\section*{Focus term in a linewidth error budget}

\subsection*{1. Premises and conventions}

CD denotes the printed width of a resist line. The coordinate $z$ is the focus error, measured along the optical axis from best focus. The budget rests on four premises.
\begin{itemize}
\item[P1.] The width depends on focus as
\begin{equation}
\mathrm{CD}(z)=C_0+a z^2 ,\label{eq:model}
\end{equation}
with constants $C_0$ (a length) and $a\neq 0$ (an inverse length).
\item[P2.] The focus error is normal with mean $b$ and standard deviation $s>0$.
\item[P3.] Errors from other sources add a term $e$ to the width. It is independent of $z$ and has mean zero and variance $\sigma_e^2$.
\item[P4.] The constants $C_0,a,b,s,\sigma_e$ hold for the whole population of lines in the budget.
\end{itemize}
Angle brackets denote population averages. The focus term is
\begin{equation}
D=a z^2 .
\end{equation}
Sections 3 to 6 use P1, P2 and P4. Section 7 adds P3.

\subsection*{2. An optical model that gives the quadratic form}

P1 has no term linear in $z$. This section derives that property, and a formula for $a$, in the following model.
\begin{itemize}
\item The image is scalar. The mask is thin, with a real transmission that varies along $x$ alone. Its spectrum $O(f)$ then obeys $O^*(f)=O(-f)$.
\item The pupil function $P(f)$ is real and even, so the lens has no phase aberration. The source weight $S(q)$ is real and even.
\item Defocus multiplies the pupil by $e^{izw(f)}$. In an image medium of index $n$, at vacuum wavelength $\lambda$,
\begin{equation}
w(f)=2\pi\sqrt{n^2/\lambda^2-f^2}.
\end{equation}
The pupil passes $|f|\le \mathrm{NA}/\lambda$ with $\mathrm{NA}<n$, so $w$ is real and even there.
\item Resist remains where the intensity is below a fixed threshold $I_t$.
\end{itemize}

A source point $q$ produces the field
\begin{equation}
E_q(x,z)=\int O(f-q)P(f)\,e^{izw(f)}e^{2\pi i f x}\,df .
\end{equation}
Take the complex conjugate, use $O^*(f-q)=O(q-f)$, and replace $f$ by $-f$:
\begin{equation}
E_q^*(x,z)=\int O(f+q)P(f)\,e^{-izw(f)}e^{2\pi i f x}\,df=E_{-q}(x,-z).
\end{equation}
Thus $|E_q(x,z)|^2=|E_{-q}(x,-z)|^2$. Summing over the even source gives
\begin{equation}
I(x,z)=\int S(q)\,|E_q(x,z)|^2\,dq=I(x,-z). \label{eq:even}
\end{equation}
For a periodic mask the integral over $f$ becomes a sum over diffraction orders, and the same steps apply.

Let the mask also be mirror symmetric about the line centre $x=0$. The image is then mirror symmetric, and the line has edges at $\pm x_e(z)$, where
\begin{equation}
I(x_e(z),z)=I_t .
\end{equation}
Let $I$ be smooth with $I_x\neq0$ at the edge; subscripts $x$ and $z$ on $I$ denote partial derivatives. One differentiation gives
\begin{equation}
I_x x_e'+I_z=0 .
\end{equation}
By \eqref{eq:even}, $I_z=0$ at $z=0$, hence $x_e'(0)=0$. A second differentiation gives
\begin{equation}
I_x x_e''+I_{xx}(x_e')^2+2I_{xz}x_e'+I_{zz}=0 .
\end{equation}
At $z=0$ the two middle terms vanish. The width is $2x_e$, so its Taylor expansion through second order is \eqref{eq:model} with
\begin{equation}
C_0=2x_e(0),\qquad a=x_e''(0)=-\left.\frac{I_{zz}}{I_x}\right|_{x=x_e(0),\,z=0}. \label{eq:curv}
\end{equation}
At the right edge of a dark line $I_x>0$. If defocus brightens that edge, $I_{zz}>0$ and $a<0$: the line narrows. If defocus darkens it, the line widens. P1 takes the second-order form as the model for all $z$.

\subsection*{3. Moments of a standard normal variable}

Write
\begin{equation}
z=b+su ,
\end{equation}
where $u$ is standard normal with density $g(u)=e^{-u^2/2}/\sqrt{2\pi}$. Since $g'=-ug$, integration by parts gives, for integer $m\ge1$,
\begin{equation}
\langle u^{m+1}\rangle=-\int_{-\infty}^{\infty}u^m g'(u)\,du
=m\langle u^{m-1}\rangle .
\end{equation}
The boundary term vanishes because $g$ decays faster than any power grows. Starting from $\langle1\rangle=1$,
\begin{equation}
\langle u^2\rangle=1,\qquad \langle u^4\rangle=3,\qquad \langle u^6\rangle=15 .\label{eq:umom}
\end{equation}
Odd moments vanish because $g$ is even.

\subsection*{4. Mean and variance of the focus term}

Expand the square:
\begin{equation}
z^2=b^2+2bs\,u+s^2u^2 .\label{eq:square}
\end{equation}
Averaging removes the middle term and replaces $u^2$ by 1. Therefore
\begin{equation}
\boxed{\langle D\rangle=a(b^2+s^2)} .\label{eq:mean}
\end{equation}
The mean width differs from $C_0$ even at $b=0$. Its shift has the sign of $a$, because $b^2+s^2>0$.

For the variance, subtract the mean from \eqref{eq:square}. With $v=u^2-1$,
\begin{equation}
z^2-\langle z^2\rangle=2bs\,u+s^2v .\label{eq:centred}
\end{equation}
The averages needed follow from \eqref{eq:umom}:
\begin{align}
\langle uv\rangle&=\langle u^3\rangle-\langle u\rangle=0,\\
\langle v^2\rangle&=\langle u^4\rangle-2\langle u^2\rangle+1=2 .
\end{align}
Squaring \eqref{eq:centred} and averaging gives
\begin{equation}
\boxed{\sigma_D^2=a^2(4b^2s^2+2s^4)} .\label{eq:var}
\end{equation}
The first part comes from the slope $2ab$ of the width at the mean focus. The second comes from the curvature and remains at $b=0$, where
\begin{equation}
\langle D\rangle=as^2,\qquad \sigma_D=\sqrt2\,|a|s^2 .
\end{equation}
At best mean focus the spread is thus $\sqrt2$ times the size of the bias. Both scale as $s^2$: halving the focus deviation divides each by four.

First-order error propagation keeps the slope and gives
\begin{equation}
\sigma_{\rm lin}=2|ab|s .
\end{equation}
It predicts zero spread at $b=0$. The two parts of \eqref{eq:var} are equal when $4b^2s^2=2s^4$, that is, at $|b|=s/\sqrt2$. For smaller $|b|$ the curvature part is the larger one.

First-order propagation drops the curvature part of \eqref{eq:var}; the figure shows the effect by plotting $\sigma_D$ and $\sigma_{\rm lin}$, both divided by $|a|s^2$, against $|b|/s$, so that the curves hold for any $a$ and $s$. The linear estimate falls to zero at centred focus, while the full spread levels off at the curvature part. With growing offset the two curves approach each other.

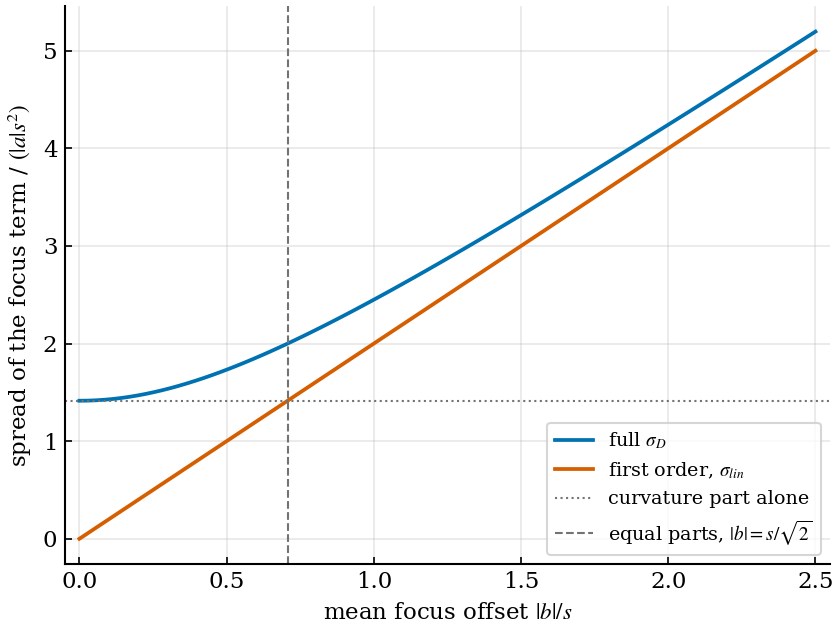

The covariance of width and focus shows what a straight-line fit can capture:
\begin{equation}
\langle (z-b)(D-\langle D\rangle)\rangle
=as\langle u(2bs\,u+s^2v)\rangle=2abs^2 .
\end{equation}
Divide its square by $s^2\sigma_D^2$. The squared correlation coefficient is
\begin{equation}
\rho^2=\frac{4a^2b^2s^4}{s^2a^2(4b^2s^2+2s^4)}
=\frac{2b^2}{2b^2+s^2}.\label{eq:rho}
\end{equation}
This is the fraction of $\sigma_D^2$ explained by the least-squares line in $z$. At $b=0$ it is zero, although $D$ is a function of $z$. A zero correlation therefore does not exclude a focus contribution.

\subsection*{5. Skewness}

Cube \eqref{eq:centred} and average:
\begin{equation}
\begin{split}
\langle(2bs\,u+s^2v)^3\rangle={}&8b^3s^3\langle u^3\rangle+12b^2s^4\langle u^2v\rangle\\
&+6bs^5\langle uv^2\rangle+s^6\langle v^3\rangle .
\end{split}
\end{equation}
The first and third averages are odd in $u$ and vanish. The others are
\begin{align}
\langle u^2v\rangle&=\langle u^4\rangle-\langle u^2\rangle=2,\\
\langle v^3\rangle&=15-3\cdot3+3\cdot1-1=8 .
\end{align}
The third central moment of $D$ is therefore
\begin{equation}
\mu_3=a^3(24b^2s^4+8s^6).\label{eq:third}
\end{equation}
The bracket is positive, so the long tail points in the direction of $a$. Define the skewness as $\gamma_D=\mu_3/\sigma_D^3$ and set $t=b^2/s^2$. Then
\begin{equation}
\gamma_D=\operatorname{sgn}(a)\,2\sqrt2\,\frac{1+3t}{(1+2t)^{3/2}} .\label{eq:skew}
\end{equation}
To see how an offset changes the shape, differentiate the logarithm of the magnitude:
\begin{equation}
\frac{d\ln|\gamma_D|}{dt}=\frac{3}{1+3t}-\frac{3}{1+2t}
=-\frac{3t}{(1+3t)(1+2t)}\le0 .
\end{equation}
The skewness magnitude is thus largest at $b=0$, where it equals $2\sqrt2$. For $|b|/s\to\infty$ it falls to zero as $3s/|b|$. Centring the focus minimises bias and variance but maximises the relative asymmetry.

\subsection*{6. Distribution and tails}

Let $d>0$ be a tolerated magnitude of the focus term. The condition $|D|\le d$ means $|z|\le r$, with
\begin{equation}
r=\sqrt{d/|a|}.
\end{equation}
Integrating the normal density of $z$ from $-r$ to $r$ gives
\begin{equation}
\Pr(|D|\le d)=\frac12\left[\operatorname{erf}\frac{r-b}{\sqrt2\,s}+\operatorname{erf}\frac{r+b}{\sqrt2\,s}\right].\label{eq:cdf}
\end{equation}
At $b=0$ this becomes $\operatorname{erf}\sqrt{d/(2k)}$ with $k=|a|s^2$. Its derivative is the density of $|D|$:
\begin{equation}
p(d)=\frac{e^{-d/(2k)}}{\sqrt{2\pi k d}},\qquad d>0 .\label{eq:dens}
\end{equation}
The density is greatest towards $d=0$ and falls steadily with $d$. All focus-induced changes lie on one side of $C_0$.

A normal distribution with the same mean and variance gives a different tail. At $b=0$, consider the point three standard deviations beyond the mean in the direction of $a$. There $|D|=k(1+3\sqrt2)$, and \eqref{eq:cdf} gives
\begin{equation}
\Pr\bigl(|D|>k(1+3\sqrt2)\bigr)=\operatorname{erfc}\sqrt{\frac{1+3\sqrt2}{2}} .\label{eq:tail}
\end{equation}
This equals 2.20\%. The corresponding one-sided tail of the normal distribution is $\frac12\operatorname{erfc}(3/\sqrt2)$, or 0.135\%. The ratio is 16.3. Neither probability depends on $a$ or $s$.

\subsection*{7. Assembly of the budget}

\paragraph{Combine focus contributors first.}
Suppose that $z=b+\sum_i z_i$, where the $z_i$ are independent normal errors with zero means and variances $s_i^2$. Their sum is normal, with
\begin{equation}
s^2=\sum_i s_i^2 .
\end{equation}
This $s$ enters \eqref{eq:mean} and \eqref{eq:var}. If each contributor were converted to a width variance separately, at the same $b$, the sum would be too small. The missing part is
\begin{equation}
2a^2\left[\Bigl(\sum_i s_i^2\Bigr)^2-\sum_i s_i^4\right]
=4a^2\sum_{i<j}s_i^2s_j^2 .\label{eq:missing}
\end{equation}
The slope parts cancel in this difference because they are linear in $s_i^2$. The curvature part is quadratic in $s_i^2$ and leaves the cross terms.

\paragraph{Then add the other errors.}
By P3 the total width is $C_0+D+e$. Independence removes the covariance of $D$ and $e$, so
\begin{align}
\langle\mathrm{CD}\rangle&=C_0+a(b^2+s^2),\label{eq:totmean}\\
\sigma_{\rm CD}^2&=a^2(4b^2s^2+2s^4)+\sigma_e^2 .\label{eq:totvar}
\end{align}
The bias enters the mean and the spread enters the variance. For a target width $T$, the mean square error combines them:
\begin{equation}
\langle(\mathrm{CD}-T)^2\rangle=
\bigl[C_0-T+a(b^2+s^2)\bigr]^2+\sigma_{\rm CD}^2 .
\end{equation}
The mixed term vanishes because $\mathrm{CD}-\langle\mathrm{CD}\rangle$ has zero mean.

\paragraph{Correct the bias.}
Suppose that $C_0$ can be adjusted while $a$, $b$, $s$ and $\sigma_e$ stay fixed. The square bracket vanishes for
\begin{equation}
C_0=T-a(b^2+s^2).\label{eq:retarget}
\end{equation}
This choice minimises the mean square error and leaves $\sigma_{\rm CD}^2$. It removes the bias but neither the spread nor the skewness, since a constant shift changes no central moment.

\paragraph{Skewness of the total.}
If $e$ also has zero third central moment, third central moments add and
\begin{equation}
\gamma_{\rm CD}=\frac{\mu_3}{\sigma_{\rm CD}^3}
=\gamma_D\left(\frac{\sigma_D}{\sigma_{\rm CD}}\right)^3 .\label{eq:totskew}
\end{equation}
A symmetric independent error with $\sigma_e>0$ reduces the relative asymmetry without removing it.

\subsection*{8. Numerical illustration: ArF immersion lines}

Consider a model ArF immersion exposure with target width $T=C_0=45$ nm and focus deviation $s=20$ nm. The assumed curvature is $a=-0.002\ \mathrm{nm}^{-1}$, so defocus narrows the line. The assumed deviation from other sources is $\sigma_e=1$ nm, with zero third central moment. Compare a centred focus, $b=0$, with an assumed offset $b=15$ nm. The tolerance for the focus term alone is $d=T/10$, or 4.50 nm.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & $b=0$ & $b=15$ nm\\
\hline
$\langle D\rangle$ (nm) & $-0.800$ & $-1.25$\\
$\sigma_D$ (nm) & 1.13 & 1.65\\
$\sigma_{\rm lin}$ (nm) & 0 & 1.20\\
$\rho^2$ & 0 & 0.529\\
$\gamma_D$ & $-2.83$ & $-2.45$\\
$\Pr(|D|>d)$ (\%) & 1.77 & 5.33\\
$\sigma_{\rm CD}$ (nm) & 1.51 & 1.93\\
$\gamma_{\rm CD}$ & $-1.19$ & $-1.53$\\
\hline
\end{tabular}
\end{center}

With the offset, the mean width is 43.75 nm. By \eqref{eq:retarget}, a best-focus width of 46.25 nm restores the mean to target. The total deviation stays at 1.93 nm. Removing the focus offset instead lowers it to 1.51 nm, and the remaining mean shift of $-0.800$ nm can be cancelled through $C_0$.